# Clean-up time of germanium oxide limited by vacancy diffusion

A film of GeO₂ of initial thickness $h_0$ lies on germanium and is held at constant temperature in vacuum, where it loses GeO. The clean-up time $t_c$ is the time at which its thickness $h$ reaches zero. We derive $h(t)$ and $t_c$ first from defect reactions and a steady flux, then from atom conservation and two moments of the time-dependent concentration. At each **Predict**, write down an answer before reading on.

## Premises and conventions

1. **Network.** The oxide is a rigid network with $n_{\rm ox}$ germanium sites per unit volume, all filled, and two oxygen sites for each of them. We shorten $n_{\rm ox}$ to $n$ in intermediate steps. With a concentration $c$ of oxygen vacancies, the density of oxygen atoms is $2n-c$.
2. **Geometry.** The film stays planar and closed, and is treated as a continuum down to $h=0$. The coordinate $x$ is fixed to the network and points toward the vacuum. The Ge interface is at $x=a(t)$ and the outer surface at $x=b(t)$, so $h=b-a$. Initially $a=0$ and $b=h_0$. A dot denotes a time derivative.
3. **Transport.** The germanium atoms of the network do not move. The vacancies are neutral and are neither created nor destroyed inside the film. Their flux obeys Fick's law, $J=-D\,\partial c/\partial x$, with constant $D$.
4. **Boundary values.** The concentration is fixed at $c_i$ at the interface and at $c_s$ at the surface, with $0\le c_s<c_i<n$. The difference $\Delta c=c_i-c_s$ is therefore constant.
5. **Exchange.** The substrate supplies germanium and neither holds nor takes up oxygen. GeO is the sole species that crosses the outer surface.

We define $\varepsilon=c_i/n$ and call $\varepsilon\to0$ the dilute limit.

## Route 1: defect reactions and a steady flux

This route works in the dilute limit from the start and takes the vacancy profile to be steady at each thickness.

### Step 1: count the oxide units

At the interface a substrate atom joins the network. It fills its two new oxygen sites with atoms from existing sites, $\mathrm{O_O}$, and leaves two vacancies, $\mathrm{V_O}$:

$$\mathrm{Ge_{sub}+2\,O_O\longrightarrow GeO_2+2\,V_O}.$$

At the surface a network unit breaks up. One of its oxygen atoms fills an arriving vacancy, and the rest leaves as a molecule:

$$\mathrm{GeO_2+V_O\longrightarrow GeO(g)+O_O}.$$

> **Predict.** How many GeO₂ units does the film lose for each GeO molecule emitted?

The net loss is half a unit. Each vacancy removes one unit at the surface, but its creation added half a unit at the interface. Adding the first reaction to twice the second cancels the vacancies and confirms the count:

$$\mathrm{Ge_{sub}+GeO_2\longrightarrow 2\,GeO(g)}.$$

Let $J$ vacancies cross the film per unit area and time. The GeO flux is then $J$, and the boundaries move according to

$$n\dot a=-\frac J2,\qquad n\dot b=-J,\qquad n\dot h=-\frac J2. \tag{1}$$

Both boundaries move toward the substrate side of the network, the surface twice as fast as the interface.

### Step 2: find the flux

> **Predict.** What shape has the steady profile, and how does the flux change as the film thins?

In a steady state $\partial^2c/\partial x^2=0$, so the profile is the straight line between the boundary values:

$$c=c_i-\Delta c\,\frac{x-a}{h},\qquad J=\frac{D\,\Delta c}{h}. \tag{2}$$

The flux rises as $1/h$, because the same concentration difference falls across a shorter distance.

### Step 3: integrate

> **Predict.** Which power of $h$ decreases at a constant rate?

Inserting (2) into (1) gives

$$\dot h=-\frac{D\,\Delta c}{2nh},\qquad\text{or}\qquad \frac{d(h^2)}{dt}=2h\dot h=-\frac{D\,\Delta c}{n}.$$

The 2 from differentiating the square cancels the $1/2$ from the reactions. Integration from $h(0)=h_0$ yields

$$\boxed{h^2=h_0^2-\frac{D\,\Delta c}{n_{\rm ox}}\,t,\qquad t_c=t_0\equiv\frac{n_{\rm ox}h_0^2}{D\,\Delta c}.} \tag{3}$$

The symbol $t_0$ stands for the clean-up time in the dilute limit. Doubling the initial thickness multiplies it by four.

### Step 4: check the steady profile

> **Predict.** The boundaries speed up as the film thins. Does the profile fall further behind them?

With the boundaries held still, a deviation from (2) is a sum of modes $\sin[m\pi(x-a)/h]$, $m=1,2,\dots$, which decay with time constants $h^2/(m^2\pi^2D)$. The longest is $\tau_d=h^2/(\pi^2D)$. The faster boundary covers one film thickness in the time $\tau_b=h/|\dot b|=nh^2/(D\,\Delta c)$. Hence

$$\frac{\tau_d}{\tau_b}=\frac{\Delta c}{\pi^2n}\le\frac{\varepsilon}{\pi^2}.$$

The ratio is independent of $h$ and vanishes in the dilute limit. The steady profile is thus as consistent with the motion at the end of the process as at the beginning.

## Route 2: conservation laws and moments

We return to the five premises and use no reaction equation and no steady profile. The concentration obeys

$$\frac{\partial c}{\partial t}=-\frac{\partial J}{\partial x}=D\,\frac{\partial^2c}{\partial x^2},\qquad a(t)<x<b(t). \tag{4}$$

The initial profile may have any shape with $c_s\le c\le c_i$. By the maximum principle, a solution of (4) takes its extreme values initially or on the boundaries, so these limits hold at later times too.

### Step 1: conserve atoms at the moving boundaries

A species of density $\rho$ and flux $j$ crosses a plane moving with velocity $v$ at the rate $j-\rho v$ per unit area. Germanium in the network has density $n$ and zero flux. Oxygen has density $2n-c$ and flux $-J$, since each vacancy jump moves an oxygen atom the opposite way. Write $J_a$ and $J_b$ for the vacancy fluxes at the two boundaries.

> **Predict.** What condition does premise 5 impose at each boundary?

No oxygen crosses the interface:

$$-J_a-(2n-c_i)\,\dot a=0.$$

Oxygen and germanium cross the surface at equal rates, because they leave as GeO:

$$-J_b-(2n-c_s)\,\dot b=-n\dot b.$$

Rearranged, these conditions read

$$J_a-c_i\dot a=-2n\dot a,\qquad J_b-c_s\dot b=-n\dot b. \tag{5}$$

### Step 2: the zeroth moment

Define the number of vacancies per unit area and its first moment,

$$N=\int_a^b c\,dx,\qquad M=\int_a^b x\,c\,dx,$$

with initial values $N_0$ and $M_0$. Leibniz's rule for moving limits, with (4) and (5), gives

$$\dot N=(J_a-c_i\dot a)-(J_b-c_s\dot b)=-2n\dot a+n\dot b.$$

Integrating in time, we obtain a first relation between the boundary positions:

$$N-N_0=n\,(b-h_0)-2na. \tag{6}$$

### Step 3: the first moment

> **Predict.** The flux $J(x,t)$ is unknown. Which integral of it is known nevertheless?

Its integral across the film is fixed by the boundary values, whatever the profile:

$$\int_a^b J\,dx=-D\,(c_s-c_i)=D\,\Delta c.$$

This integral appears when we differentiate $M$ and integrate $-x\,\partial J/\partial x$ by parts:

$$\dot M=a\,(J_a-c_i\dot a)-b\,(J_b-c_s\dot b)+\int_a^b J\,dx.$$

With (5) this becomes

$$\dot M=-2na\dot a+nb\dot b+D\,\Delta c.$$

Each term is a total time derivative, so

$$D\,\Delta c\,t=na^2-\frac n2\,(b^2-h_0^2)+M-M_0. \tag{7}$$

### Step 4: eliminate the boundary positions

Put $H=h_0+(N-N_0)/n$. Equation (6) then says $b-2a=H$, and together with $b-a=h$ it gives

$$a=h-H,\qquad b=2h-H.$$

In the combination needed for (7) the cross terms cancel:

$$a^2-\frac{b^2}{2}=(h-H)^2-\frac{(2h-H)^2}{2}=\frac{H^2}{2}-h^2.$$

Inserting this into (7) and expanding $H^2$ gives

$$D\,\Delta c\,t=n\,(h_0^2-h^2)+h_0(N-N_0)+\frac{(N-N_0)^2}{2n}+M-M_0. \tag{8}$$

> **Predict.** Divide (8) by $n$. Which terms on the right survive in the dilute limit?

Since $0\le c\le c_i$, we have $N/n\le\varepsilon h$ and $|M|/n\le\varepsilon h\max(|a|,|b|)$, and likewise for the initial values. All terms containing moments vanish with $\varepsilon$, which leaves

$$\boxed{h^2=h_0^2-\frac{D\,\Delta c}{n_{\rm ox}}\,t,\qquad t_c=\frac{n_{\rm ox}h_0^2}{D\,\Delta c}.}$$

This is result (3). Here the half unit per molecule was not put in: its effect follows from the oxygen-to-germanium ratios of the oxide and the gas in (5).

### Step 5: keep the stored vacancies

> **Predict.** At finite $\varepsilon$, does a film that starts with vacancies in it clear sooner or later than $t_0$?

At $h=0$ both $N$ and $M$ vanish, because $c$ is bounded. Equation (8) then gives the clean-up time without taking the dilute limit:

$$t_c=t_0-\frac{1}{D\,\Delta c}\left(h_0N_0-\frac{N_0^2}{2n}+M_0\right). \tag{9}$$

The bracket is not negative, since $N_0<nh_0$ and $M_0\ge0$, so stored vacancies shorten the time. It is at most $\tfrac32c_ih_0^2$, since $N_0\le c_ih_0$ and $M_0\le c_ih_0^2/2$. Therefore

$$1-\frac32\,\varepsilon\le\frac{t_c}{t_0}\le1. \tag{10}$$

Two initial states with $c_s=0$ illustrate (9). A film that starts free of vacancies has $N_0=M_0=0$, so $t_c=t_0$ even at finite $\varepsilon$. A film that starts with the linear profile has $N_0=c_ih_0/2$ and $M_0=c_ih_0^2/6$, so

$$\frac{t_c}{t_0}=1-\frac23\,\varepsilon+\frac18\,\varepsilon^2. \tag{11}$$

## What each route assumes

Both routes rest on premises 1 to 5, so their agreement checks the reasoning and does not test those premises. They differ in what they add.

| Point | Route 1 | Route 2 |
|---|---|---|
| Chemistry | Two stated defect reactions | Conservation of Ge and O at each boundary |
| Profile | Linear at each thickness | Any solution of (4) |
| Flux | Equal at both boundaries | May differ between the boundaries |
| Initial state | Steady from the start | Any profile with $c_s\le c\le c_i$ |
| Dilute limit | Taken at the outset | Taken last for (3), not needed for (9) |
| Control of the error | A comparison of time scales | The bound (10) |

> **Predict.** Both routes use a fixed $\Delta c$. Does $t_c\propto h_0^2$ survive if the surface emits GeO at a finite rate?

Replace the fixed $c_s$ by the emission law $J=kc_s$, with a rate constant $k$, and repeat Route 1. The condition $D(c_i-c_s)/h=kc_s$ gives $J=Dc_i/(h+D/k)$. Equation (1) then yields

$$t_c=\int_0^{h_0}\frac{2n}{J}\,dh=\frac{nh_0^2}{Dc_i}\left(1+\frac{2D}{kh_0}\right).$$

A term linear in $h_0$ has appeared. Result (3) with $c_s=0$ is recovered for $kh_0\gg2D$, which is the condition for diffusion to limit the clean-up under this emission law.

## A model film

Take a model of a native GeO₂ film, 1 nm thick, on Ge(100) at 420 °C in vacuum. We assume a site density $n_{\rm ox}$ of 2 × 10²² cm⁻³ and, at this temperature, a diffusivity $D$ of 10⁻¹³ cm²/s. We also assume $c_s=0$ and a difference $\Delta c=c_i$ of 2 × 10¹⁹ cm⁻³. Temperature and crystal orientation enter through these assumed parameters, and the following numbers belong to the model.

Equation (3) gives a clean-up time of **100 s**. The initial GeO flux is 2.00 × 10¹³ cm⁻² s⁻¹, and the initial thinning rate is 0.00500 nm/s. With $\varepsilon$ equal to 0.00100, the bound (10) limits the shortening by stored vacancies to 0.15 %. For the linear initial profile, (11) gives a shortening of 0.067 %.

In the dilute limit $H=h_0$, so the boundaries lie at $a=h-h_0$ and $b=2h-h_0$:

| $h$ (nm) | $t$ (s) | Interface $a$ (nm) | Surface $b$ (nm) |
|---|---|---|---|
| 1.00 | 0 | 0 | 1.00 |
| 0.75 | 43.8 | -0.25 | 0.50 |
| 0.50 | 75.0 | -0.50 | 0 |
| 0.25 | 93.8 | -0.75 | -0.50 |
| 0 | 100.0 | -1.00 | -1.00 |

> **Predict.** When does the last germanium atom of the original oxide leave, and how much substrate is consumed by the end?

The original network occupies $0\le x\le h_0$, so it is gone when $b=0$. This happens at $h=h_0/2$ and $t=\tfrac34t_0$, or 75.0 s. The film that remains is built from substrate germanium.

By $t_0$ the surface has moved through $2h_0$ of network and has emitted $2n_{\rm ox}h_0$ molecules per unit area, or 4.00 × 10¹⁵ cm⁻². The interface has moved through $h_0$, so the substrate has supplied half of their germanium atoms, 2.00 × 10¹⁵ cm⁻²: one for each GeO₂ unit of the initial film.

Where does the film lie as it thins? The plot follows the surface $b$, the interface $a$ and the thickness $h$ of the model film in the dilute limit, with $h_0$ = 1 nm and $t_0$ = 100 s. Both boundaries speed up, the surface always moving twice as fast as the interface: it passes the initial interface at 75.0 s, when half the thickness remains, and catches up with the moving one at $t_0$, a depth $h_0$ into the original substrate.

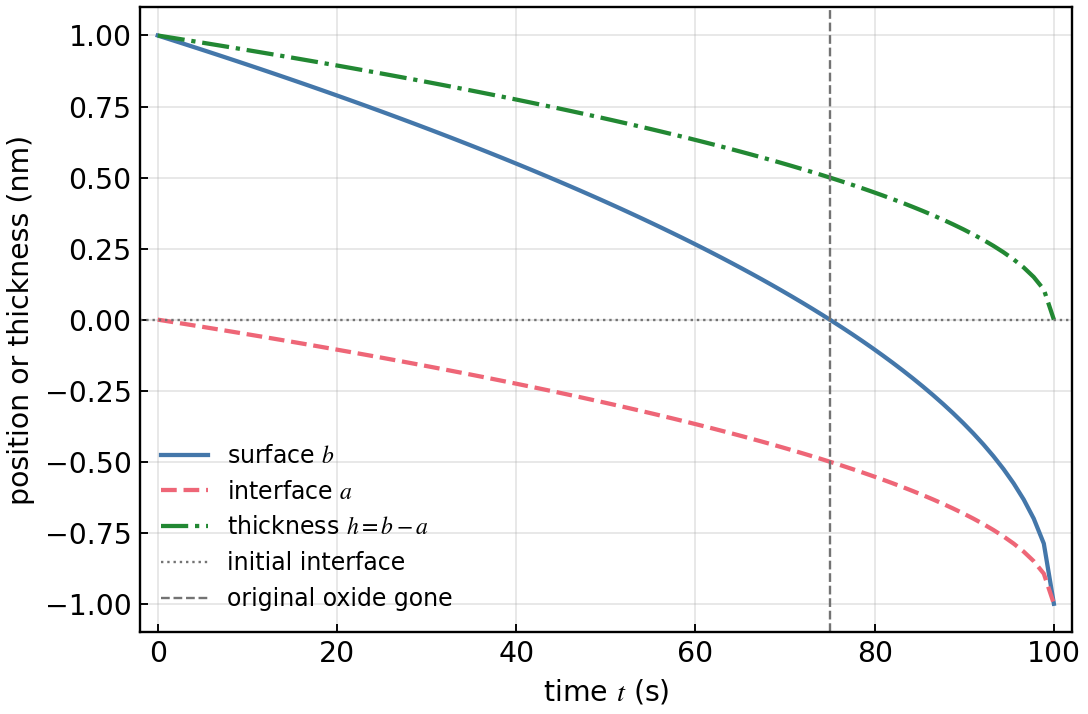

